# Which way does a balanced latch fall, and how long does it take?

**Question**

I am modelling a large-area latch made of two cross-coupled organic transistor inverters, with 10 pF on each node. Near the balance point my equation for the difference $v$ of the two node voltages is $dv/dt=v/\tau$. A start at $v_0$ then reaches a threshold $\pm V$ after the time $\tau\ln(V/|v_0|)$, on the side given by the sign of $v_0$. For $v_0=0$ this time is infinite and there is no decision.

What replaces these statements when white noise is added? I would like a derivation of the probability of resolving high, and of the mean and variance of the time taken from balance. Can the noise be treated as a random initial condition, even though it keeps acting while $v$ grows and can push $v$ back across zero?

---

**Answer**

The whole history of the noise can be collected into one Gaussian shift of the starting voltage, with standard deviation $s=\sqrt{D\tau}$, where $D$ is the diffusion constant of the noise. For $V\gg s$ the sign of the shifted voltage gives the decision, and the logarithm of its magnitude gives the time. The derivation below goes through an identity that holds at the first crossing of the threshold for any $V/s$, so paths that turn back across zero are included.

## 1. Premises and conventions

1. **Circuit.** Two identical inverters are connected so that the output of each is the input of the other. Each output node has a constant capacitance $C$ to ground, and there is no capacitance between the nodes. The node voltages $u_1,u_2$ are measured from the balance point. An inverter draws the current $g_m u_{\rm in}+g_o u_{\rm out}$ from its output node without delay. The transconductance $g_m$ and output conductance $g_o$ are constants, totalled over the transistors of one inverter, with $g_m>g_o\ge 0$.

2. **Noise.** A noise current $i_k(t)$ flows into node $k$. The two currents are independent, Gaussian and white, with zero mean and a one-sided spectral density $S_I$ that does not depend on the voltages:
$$\langle i_k(t)\,i_l(t')\rangle=\tfrac12 S_I\,\delta_{kl}\,\delta(t-t').$$
Angle brackets denote the average over the noise.

3. **Start.** At $t=0$ the difference $v=u_1-u_2$ has a fixed value $v_0$, with $|v_0|<V$. "Balance" means $v_0=0$.

4. **Decision.** The resolution time $t_r$ is the first time at which $|v|=V$. The latch resolves high if $v(t_r)=+V$ and low if $v(t_r)=-V$. Premises 1 and 2 are taken to hold up to that moment.

Both $t_r$ and the outcome are fixed by the path up to $t_r$. We may therefore continue the linear equations to all later times as a mathematical device, without changing either quantity and without assuming anything about the circuit beyond the threshold.

Throughout, $Z$, $Z_1$ and $Z'$ are Gaussian variables of mean zero and variance one. Their density and distribution function are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(z)\,dz .$$

## 2. From the circuit to one stochastic equation

Kirchhoff's current law at the two nodes gives

$$C\dot u_1=-g_m u_2-g_o u_1+i_1,\qquad C\dot u_2=-g_m u_1-g_o u_2+i_2 .$$

Adding the equations shows that the sum $u_1+u_2$ relaxes at the rate $(g_m+g_o)/C$. Subtracting them gives a closed equation for the difference,

$$C\dot v=(g_m-g_o)\,v+i_1-i_2 .$$

Divide by $C$ and write $\xi=(i_1-i_2)/C$. Because the two currents are independent, their correlation functions add, so $\langle\xi(t)\xi(t')\rangle=(S_I/C^2)\,\delta(t-t')$. Hence

$$\frac{dv}{dt}=\frac{v}{\tau}+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'), \tag{1}$$

with

$$\tau=\frac{C}{g_m-g_o},\qquad D=\frac{S_I}{2C^2}. \tag{2}$$

The factor of two in (1) is the convention that defines $D$: without the term $v/\tau$, the variance of $v$ would grow as $2Dt$.

## 3. The noise as a shift of the starting voltage

Multiplying (1) by $e^{-t/\tau}$ turns it into $d(ve^{-t/\tau})/dt=e^{-t/\tau}\xi$. Integration from $0$ to $t$ gives

$$v(t)=e^{t/\tau}A(t),\qquad A(t)=v_0+\int_0^t e^{-t'/\tau}\,\xi(t')\,dt' . \tag{3}$$

The amplitude $A(t)$ is linear in a Gaussian noise, so it is Gaussian. Its mean is $v_0$. Its variance is a double integral in which the delta function removes one integration:

$$\operatorname{Var}A(t)=2D\int_0^t e^{-2t'/\tau}\,dt'=D\tau\left(1-e^{-2t/\tau}\right).$$

This tends to a finite limit, which defines the voltage scale of the problem:

$$s^2=D\tau=\frac{S_I}{2C\,(g_m-g_o)} . \tag{4}$$

By (3), the voltage itself is Gaussian, with

$$\langle v(t)\rangle=v_0e^{t/\tau},\qquad \operatorname{Var}v(t)=s^2\left(e^{2t/\tau}-1\right). \tag{5}$$

The process $A(t)$ has independent increments of zero mean and a bounded variance. By the martingale convergence theorem it converges, with probability one and in mean square, to a limit

$$A=v_0+\int_0^\infty e^{-t'/\tau}\,\xi(t')\,dt'=v_0+sZ . \tag{6}$$

At late times, then, $v(t)$ behaves as $Ae^{t/\tau}$, which is the noise-free solution started from $v_0+sZ$. The noise that arrives after time $t$ supplies the fraction $e^{-2t/\tau}$ of the variance of $A$, because a later kick has less time in which to be amplified.

A Gaussian variable equals zero with probability zero. Thus $|v(t)|$ grows without bound with probability one, and since the path is continuous it must cross $V$. The resolution time is therefore finite with probability one, including for a start at balance.

## 4. An identity at the first crossing

The amplitude $A$ contains noise that arrives after the latch has resolved, and this part has to be separated off. Let $\sigma=+1$ for a high outcome and $\sigma=-1$ for a low one, so that $v(t_r)=\sigma V$. Split the integral in (6) at $t_r$. By (3), the part up to $t_r$, together with $v_0$, equals $e^{-t_r/\tau}\sigma V$. In the remaining part put $t'=t_r+t''$:

$$A=e^{-t_r/\tau}\left[\sigma V+\int_0^\infty e^{-t''/\tau}\,\xi(t_r+t'')\,dt''\right].$$

Whether the threshold has been reached by a given time is decided by the noise up to that time, so $t_r$ is a stopping time, and section 3 showed it to be finite. The strong Markov property of Brownian motion then applies to the integrated noise. It says that $\xi(t_r+t'')$, for $t''>0$, is a white noise of the same strength, independent of everything up to $t_r$.

The integral in the bracket consequently has the same distribution as the one in (6). It equals $sZ_1$, with $Z_1$ independent of $t_r$ and $\sigma$. Now define $Z'=\sigma Z_1$. The Gaussian density is even, so for either value of $\sigma$ and any value of $t_r$ the variable $Z'$ has the density $\varphi$. It too is independent of $t_r$ and $\sigma$.

Measure voltages in units of $s$:

$$x_0=\frac{v_0}{s},\qquad b=\frac{V}{s}.$$

Equating the two expressions for $A$ gives

$$x_0+Z=\sigma\,e^{-t_r/\tau}\,(b+Z'). \tag{7}$$

No assumption about the size of $b$ has been made. The sign of (7) will give the decision probability, and its magnitude will give the time. The independence we may use is that of $Z'$ from the pair $(t_r,\sigma)$; the variable $Z$ contains all the noise, including the part that makes up $Z'$.

## 5. The decision probability

Let $P$ be the probability that $\sigma=+1$. The left side of (7) is positive when $Z>-x_0$, which has probability $1-\Phi(-x_0)=\Phi(x_0)$.

On the right side, the factor $b+Z'$ is negative with probability

$$\varepsilon=\Phi(-b),$$

independently of $\sigma$. The right side is positive in two mutually exclusive cases: $\sigma=+1$ with $b+Z'>0$, or $\sigma=-1$ with $b+Z'<0$. Therefore

$$\Phi(x_0)=P\,(1-\varepsilon)+(1-P)\,\varepsilon ,$$

and solving for $P$,

$$P=\frac{\Phi(x_0)-\varepsilon}{1-2\varepsilon}. \tag{8}$$

This equals $0$ at $x_0=-b$, $1/2$ at balance and $1$ at $x_0=b$. To compare it with $\Phi(x_0)$, subtract:

$$P-\Phi(x_0)=\varepsilon\,\frac{2\Phi(x_0)-1}{1-2\varepsilon}.$$

For $|x_0|<b$ the fraction has magnitude less than one, so the difference is at most $\varepsilon$ in magnitude. Moreover $\varphi(b+u)\le e^{-b^2/2}\varphi(u)$ for $u\ge0$, and integrating over $u$ from $0$ to $\infty$ gives

$$\varepsilon\le\tfrac12e^{-b^2/2}. \tag{9}$$

For $V\gg s$ we thus have, with an error no greater than this bound,

$$\boxed{\;P=\Phi\!\left(\frac{v_0}{s}\right),\qquad s^2=D\tau\;} \tag{10}$$

The step function of the noise-free latch is smoothed over a width $s$. In this limit the probability of resolving against the sign of $v_0$ is $\Phi(-|v_0|/s)$, and the threshold $V$ has dropped out.

## 6. Mean and variance of the time for any threshold

Take the logarithm of the magnitude of (7):

$$\ln|x_0+Z|=-\frac{t_r}{\tau}+\ln|b+Z'| . \tag{11}$$

Define two even functions,

$$m(y)=\int_{-\infty}^{\infty}\ln|y+z|\;\varphi(z)\,dz,$$

$$w(y)=\int_{-\infty}^{\infty}\ln^2|y+z|\;\varphi(z)\,dz-m(y)^2 , \tag{12}$$

which are the mean and the variance of $\ln|y+Z|$. Both are finite, since every power of a logarithm is integrable at its singularity and the Gaussian controls the tails. By (11), $t_r/\tau$ is the difference of two variables with finite second moments, so its own mean and variance are finite.

Averaging (11) gives $m(x_0)=-\langle t_r\rangle/\tau+m(b)$. The two terms on the right of (11) are independent, so their variances add: $w(x_0)=\operatorname{Var}t_r/\tau^2+w(b)$. Rearranging,

$$\langle t_r\rangle=\tau\,[m(b)-m(x_0)],\qquad \operatorname{Var}t_r=\tau^2\,[w(x_0)-w(b)]. \tag{13}$$

For a start at balance and a distant threshold we need $m$ and $w$ at zero and at large argument.

### The values at zero

The moments of $\ln|Z|$ are generated by $\langle e^{p\ln|Z|}\rangle=\langle|Z|^p\rangle$. For $p>-1$, the substitution $u=z^2/2$ gives a gamma function:

$$\langle|Z|^p\rangle=\sqrt{\frac2\pi}\int_0^\infty z^p e^{-z^2/2}\,dz=\frac{2^{p/2}}{\sqrt\pi}\int_0^\infty u^{(p-1)/2}e^{-u}\,du=\frac{2^{p/2}}{\sqrt\pi}\,\Gamma\!\left(\frac{p+1}{2}\right).$$

Its logarithm is the cumulant generating function

$$K(p)=\frac p2\ln2+\ln\Gamma\!\left(\frac{p+1}{2}\right)-\frac12\ln\pi ,$$

whose first and second derivatives at $p=0$ are the mean and the variance of $\ln|Z|$. In terms of the digamma function $\psi=(\ln\Gamma)'$,

$$m(0)=\tfrac12\ln2+\tfrac12\psi(\tfrac12),\qquad w(0)=\tfrac14\psi'(\tfrac12).$$

Use the series

$$\psi(a)=-\gamma_E+\sum_{n=0}^\infty\left(\frac1{n+1}-\frac1{n+a}\right),$$

valid for $a>0$, where $\gamma_E$ is Euler's constant. At $a=1/2$ the sum is $-2$ times the alternating harmonic series, and its derivative is a sum over the odd squares:

$$\psi(\tfrac12)=-\gamma_E-2\left(1-\tfrac12+\tfrac13-\dots\right)=-\gamma_E-2\ln2,$$

$$\psi'(\tfrac12)=4\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{2}.$$

Hence

$$m(0)=-\frac{\gamma_E+\ln2}{2},\qquad w(0)=\frac{\pi^2}{8}. \tag{14}$$

### The values at large argument

For $y\gg1$ write $\ln|y+Z|=\ln y+\ln|1+Z/y|$. By (9), the region $|Z|>y/2$ has probability at most $e^{-y^2/8}$. The moments of $\ln|1+Z/y|$ stay bounded as $y$ grows, so by the Cauchy–Schwarz inequality this region contributes less than any power of $1/y$. In the remaining region Taylor's theorem gives

$$\ln\left(1+\frac Zy\right)=\frac Zy-\frac{Z^2}{2y^2}+\frac{Z^3}{3y^3}+O\!\left(\frac{Z^4}{y^4}\right),$$

$$\ln^2\left(1+\frac Zy\right)=\frac{Z^2}{y^2}-\frac{Z^3}{y^3}+O\!\left(\frac{Z^4}{y^4}\right).$$

Odd powers of $Z$ average to zero, and $\langle Z^2\rangle=1$. The square of the mean of the first line is of order $y^{-4}$, so it does not affect the leading term of the variance. Thus

$$m(y)=\ln y-\frac1{2y^2}+O(y^{-4}),\qquad w(y)=\frac1{y^2}+O(y^{-4}). \tag{15}$$

## 7. The resolution time from balance

Insert (14), and (15) with $y=b$, into (13) with $x_0=0$:

$$\frac{\langle t_r\rangle}{\tau}=\ln b+\frac{\gamma_E+\ln2}{2}-\frac1{2b^2}+O(b^{-4}),$$

$$\frac{\operatorname{Var}t_r}{\tau^2}=\frac{\pi^2}{8}-\frac1{b^2}+O(b^{-4}). \tag{16}$$

Under premises 1 to 4, with $v_0=0$ and $V\gg s$, the result is

$$\boxed{\;\langle t_r\rangle=\tau\left[\ln\frac Vs+\frac{\gamma_E+\ln2}{2}\right],\qquad \operatorname{Var}t_r=\frac{\pi^2\tau^2}{8}\;} \tag{17}$$

The constant in the mean is 0.6352, and the standard deviation is 1.111 times $\tau$. The mean equals the noise-free time for a start at $se^{m(0)}$, which is 0.530 times $s$.

In this limit the noise strength and the threshold enter the mean through $\ln(V/s)$ and are absent from the variance. Multiplying $D$ by four at fixed $\tau$ doubles $s$, which shortens the mean by $\tau\ln2$ and leaves the spread unchanged.

## 8. Starts away from balance

For $1\ll|x_0|<b$, the expansion (15) applies to both terms in (13). Up to corrections of order $x_0^{-4}$,

$$\frac{\langle t_r\rangle}{\tau}=\ln\frac{V}{|v_0|}+\frac12\left(\frac{s^2}{v_0^2}-\frac{s^2}{V^2}\right),\qquad \frac{\operatorname{Var}t_r}{\tau^2}=\frac{s^2}{v_0^2}-\frac{s^2}{V^2}.$$

Your noise-free formula is recovered when $s/|v_0|\to0$.

To connect this with the result at balance we need the slope of $m$. Consider $M(y,a)=\langle\ln|y+aZ|\rangle$ for $a>0$. It is the convolution of $\ln|y|$ with the Gaussian $G=\varphi(y/a)/a$. Direct differentiation shows that $\partial_aG=a\,\partial_y^2G$, so $M$ obeys the same equation. Taking a factor $a$ out of the logarithm also gives $M=\ln a+m(y/a)$. Substituting this form and setting $a=1$ yields $1-y\,m'=m''$, that is,

$$\frac{d}{dy}\left(e^{y^2/2}\,m'\right)=e^{y^2/2}.$$

Since $m$ is even, $m'(0)=0$, and therefore

$$m'(y)=e^{-y^2/2}\int_0^y e^{u^2/2}\,du .$$

This is positive for $y>0$. By (13), the mean resolution time decreases as $|v_0|$ increases, so its value at balance is the largest for any start. Near zero $m'(y)=y+O(y^3)$, and the mean falls below that largest value by $\tau v_0^2/(2s^2)$ to leading order. The logarithmic divergence of the noise-free time has become a smooth maximum.

## 9. The distribution of the time, and a sufficient wait

Equation (11) can be rewritten as

$$t_r=\tau\ln\frac{V}{|A|}+\tau\ln\left|1+\frac{Z'}{b}\right| .$$

By (15), the mean square of the last term is $\tau^2/b^2$ to leading order, which vanishes as $b\to\infty$. In that limit the resolution time is the noise-free time for the random start $A=v_0+sZ$. Together with (10), this justifies treating the noise as a random initial condition.

At balance $|A|=s|Z|$, so $t_r>t$ corresponds to $|Z|<r$, where $r=be^{-t/\tau}$. For $b\to\infty$ at fixed $r$,

$$\Pr(t_r>t)=2\Phi(r)-1 .$$

The density of $t_r$ is minus the time derivative of this expression. With $dr/dt=-r/\tau$,

$$f(t)=\frac1\tau\sqrt{\frac2\pi}\;r\,e^{-r^2/2}. \tag{18}$$

The derivative of $re^{-r^2/2}$ is $(1-r^2)e^{-r^2/2}$, so the density peaks at $r=1$. The most probable time is therefore $\tau\ln(V/s)$, which is earlier than the mean. Changing $V/s$ translates this density along the time axis without changing its shape.

A bound on the probability of a late decision follows for any $b$ and any $v_0$. If the latch has not resolved by time $t$, then $|v(t)|<V$. The probability of that event is at most the width of the interval from $-V$ to $V$ times the peak value of the Gaussian density of $v(t)$. With the variance from (5),

$$\Pr(t_r>t)\le\sqrt{\frac2\pi}\;\frac{b}{\sqrt{e^{2t/\tau}-1}} .$$

Set the right side equal to a chosen probability $q$ and solve for $t$:

$$t_q=\frac\tau2\,\ln\!\left(1+\frac{2b^2}{\pi q^2}\right). \tag{19}$$

After a wait $t_q$, the latch is still unresolved with probability at most $q$, whatever its starting voltage.

## 10. Numerical illustration: the organic latch

Take your node capacitance $C$ = 10 pF and a temperature $T$ = 300 K. For a model organic inverter, assume $g_m$ = 1 µS and $g_o$ = 0.1 µS, and assume that the linear description holds up to a threshold $V$ = 0.5 V. For the noise, assume a white spectrum

$$S_I=4k_BT\,\eta\,g_m ,$$

where $k_B$ is Boltzmann's constant and the noise factor has the assumed value $\eta$ = 1. The numbers below belong to this model and rest on these assumed parameters.

With this spectrum, (4) becomes

$$s^2=2\eta\,\frac{k_BT}{C}\,\frac{g_m}{g_m-g_o}.$$

The spectral density is $S_I$ = 1.66 × 10⁻²⁶ A²/Hz. Equation (2) gives $\tau$ = 11.1 µs and $D$ = 8.28 × 10⁻⁵ V²/s. The noise scale is then $s$ = 30.3 µV, and $b=V/s$ = 1.65 × 10⁴.

The leading finite-threshold terms in (16) are $1/(2b^2)$ = 1.84 × 10⁻⁹ and $1/b^2$ = 3.68 × 10⁻⁹, so they do not affect the figures quoted from (17). With $\ln b$ = 9.710, a start at balance resolves in a mean time of **114.9 µs**, with a standard deviation of **12.3 µs**. The most probable time, from (18), is 107.9 µs.

The table gives $P$ from (10), and the mean and standard deviation from (13). For the starts away from balance, $m(x_0)$ and $w(x_0)$ are found by numerical integration of (12), and $m(b)$ and $w(b)$ from (15).

| $v_0$ (µV) | $P$ | Mean time (µs) | Standard deviation (µs) | Noise-free time (µs) |
|---|---|---|---|---|
| 0 | 0.5000 | 114.9 | 12.3 | infinite |
| 10 | 0.6292 | 114.4 | 12.3 | 120.2 |
| 30 | 0.8386 | 110.3 | 11.8 | 108.0 |
| 100 | 0.9995 | 95.3 | 4.1 | 94.6 |

Finally, choose a tolerated probability $q$ = 1 × 10⁻⁹. Solving $\Phi(-|v_0|/s)=q$ shows that the model latch resolves against the sign of its input with probability at most $q$ once $|v_0|$ is at least 6.00 times $s$, or 182 µV. By (19), a wait of 336 µs, or 30.2 time constants, leaves it unresolved with probability at most $q$ for any start, balance included.

How close to balance must the latch start before the noise changes its resolution time? The plot shows the mean time from (13), with one standard deviation on either side, and the noise-free time against $|v_0|$, for $\tau$ = 11.1 µs, $V$ = 0.5 V and $s$ = 30.3 µV. Well above $s$ the mean follows the noise-free logarithm and the spread shrinks, whereas below $s$ the mean levels off at 114.9 µs and the standard deviation at 12.3 µs, while the noise-free time keeps growing toward balance.

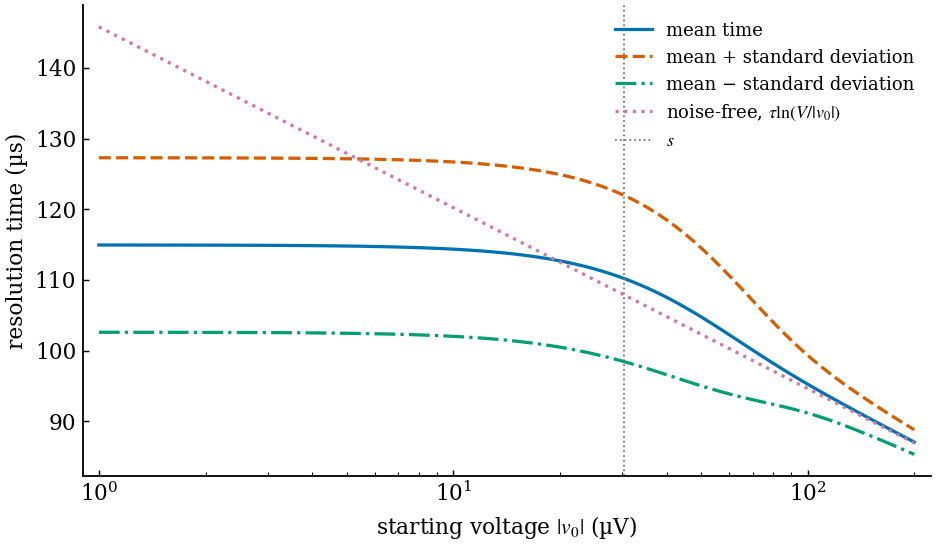

